## Biquadratic coupling from alternating exchange: a four-moment model

**Conventions.** Two equal ferromagnetic layers face each other across a spacer. Their moments turn in the film plane, and $\theta=\theta_1-\theta_2$ is the difference between the mean angles of the layers, held fixed while the twists relax. Energies are per film area. The interlayer energy is $-J\cos(\varphi_1-\varphi_2)$, so positive $J$ favours parallel moments. The coupling $J$ alternates in sign with amplitude $\Delta J>0$ and zero mean. Anisotropy, applied field and dipolar energy are left out.

### Statement

**Four moments.** Let each layer have one moment on terrace $\alpha$, where the coupling is $+\Delta J$, and one on terrace $\beta$, where it is $-\Delta J$. The terraces have equal areas. With a lateral exchange constant $K>0$,

$$
e=-\frac{\Delta J}{2}\left[\cos(\varphi_{1\alpha}-\varphi_{2\alpha})-\cos(\varphi_{1\beta}-\varphi_{2\beta})\right]+\frac K2\sum_{i=1}^{2}\left[1-\cos(\varphi_{i\alpha}-\varphi_{i\beta})\right].
$$

Its minimum at fixed $\theta$ is

$$
e_{\min}(\theta)=K-\sqrt{K^2+\Delta J^2\sin^2\theta}.
$$

This decreases strictly as $\sin^2\theta$ grows, so perpendicular layers have the lowest energy for every ratio $\Delta J/K>0$. To second order in $\Delta J$,

$$
e_{\min}=-J_2+J_2\cos^2\theta,\qquad J_2=\frac12\,\frac{\Delta J^2}{K}>0 .
$$

**Continuous layers.** For thickness $t$, exchange energy density $A|\nabla\varphi|^2$ and coupling $\Delta J\cos kx$, small twists give the same second-order energy with

$$
K=2Ak\tanh kt,\qquad J_2=\frac{\Delta J^2\coth kt}{4Ak}.
$$

### Proof for four moments

Write $\varphi_{i\alpha}=\theta_i+u_i$ and $\varphi_{i\beta}=\theta_i-u_i$, and set $s=u_1+u_2$, $d=u_1-u_2$. The angle differences across the spacer are $\theta+d$ and $\theta-d$. The sum formulas for the cosine give

$$
e=K-\left[K\cos s\cos d-\Delta J\sin\theta\sin d\right].
$$

By the Cauchy–Schwarz inequality, the bracket is at most $\sqrt{(K\cos s)^2+\Delta J^2\sin^2\theta}$, which is at most $\sqrt{K^2+\Delta J^2\sin^2\theta}$. Both bounds are reached at

$$
s=0,\qquad \tan d=-\frac{\Delta J\sin\theta}{K},\qquad \cos d>0 .
$$

This proves the closed form. The layers twist oppositely, $u_1=-u_2=d/2$. Expanding the square root in $\Delta J$ gives the stated $J_2$.

### Proof for continuous layers

Let $f_i$ be the small twist of layer $i$ about its mean angle, and let $z$ run from the spacer into each layer. Since $f_i$ is of order $\Delta J$, the coupling energy to second order in $\Delta J$ is the lateral average

$$
\Delta J\sin\theta\,\langle\cos kx\,(f_1-f_2)\rangle_{z=0}.
$$

The term without twist averages to zero. Adding the exchange energy and varying $f_1$ gives

$$
\nabla^2f_1=0,\qquad \partial_zf_1\big|_{z=t}=0,\qquad A\,\partial_zf_1\big|_{z=0}=\tfrac12\,\Delta J\sin\theta\cos kx .
$$

For $f_2$ the last sign is reversed. Hence

$$
f_1=-f_2=a\cos kx\,\frac{\cosh k(t-z)}{\cosh kt},\qquad a=-\frac{\Delta J\sin\theta}{2Ak\tanh kt}.
$$

Integrating $A|\nabla f_i|^2$ over $z$ and averaging over $x$ gives $\tfrac12Aka^2\tanh kt$ per layer. The total is

$$
e=\Delta J\sin\theta\,a+Ak\tanh(kt)\,a^2 .
$$

The four-moment energy at $s=0$ is, to second order, $\Delta J\sin\theta\,d+\tfrac12Kd^2$. The two forms coincide for $d=a$ and $K=2Ak\tanh kt$. Inserting $a$ gives $e=-J_2\sin^2\theta$ with the stated $J_2$. The second-order functional is convex, so this stationary value is its minimum.

### Numbers

Take a model trilayer of the Fe/Cr/Fe kind with terraces of width $w=$ 20 nm. One terrace is half a period, so $k=\pi/w$. The assumed parameters are $t=$ 5 nm, $A=$ 2 × 10⁻¹¹ J/m and $\Delta J=$ 10⁻³ J/m². They give

- $kt=$ 0.785
- $K=$ 0.00412 J/m²
- $\Delta J/K=$ 0.243
- $J_2=$ 1.21 × 10⁻⁴ J/m²

With this $K$, the four-moment model and the second-order law compare as follows.

| $\theta$ | Four moments, $e_{\min}/J_2$ | Second order, $-\sin^2\theta$ |
|---|---:|---:|
| $\pi/6$ | -0.2491 | -0.2500 |
| $\pi/3$ | -0.7419 | -0.7500 |
| $\pi/2$ | -0.9857 | -1.0000 |

At $\theta=\pi/2$ the relative twist is $d=$ −0.238 rad. The depth of the energy minimum there, measured against the second-order value, is

$$
|e_{\min}(\pi/2)|=J_2\,\frac{2}{1+\sqrt{1+(\Delta J/K)^2}}<J_2 .
$$

The ratio $|e_{\min}(\pi/2)|/J_2$ tends to one as $\Delta J/K\to0$, where the four-moment model and the continuous layers share the same biquadratic law.

Every curve has its minimum at perpendicular layers, but in units of $J_2$ the minimum becomes shallower as $\Delta J/K$ grows. Plotted against the relative angle is $e_{\min}/J_2$ of the four-moment model, with $\Delta J/K$ held at 1, 2 and 4, together with the second-order law.

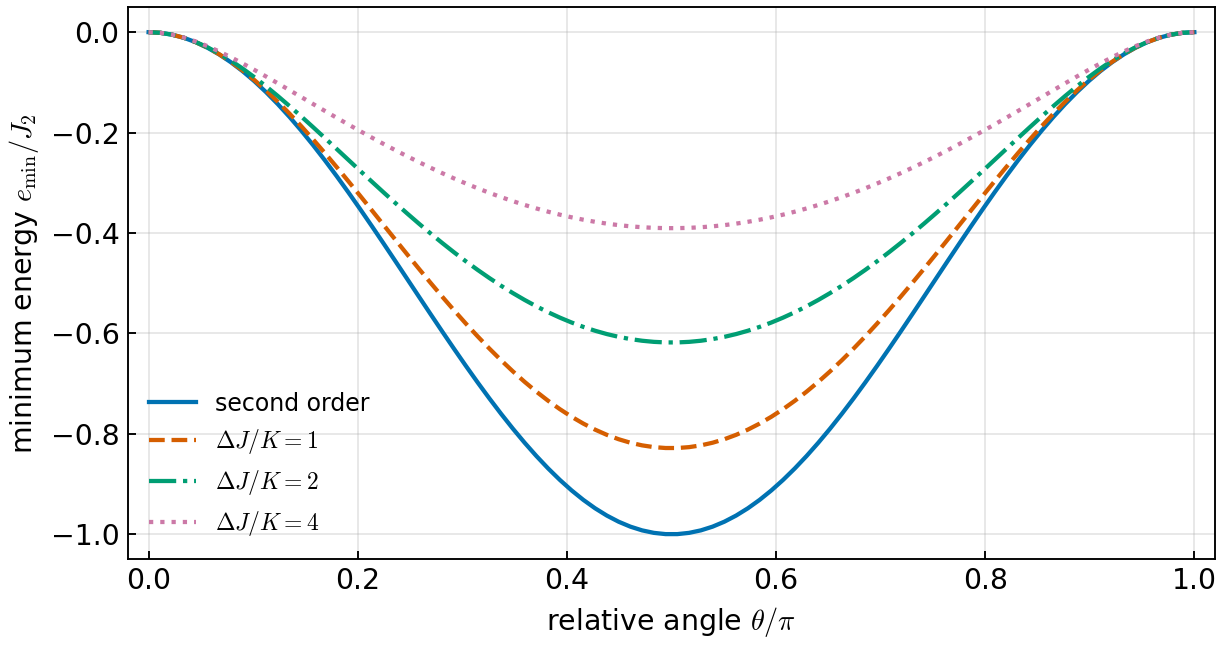

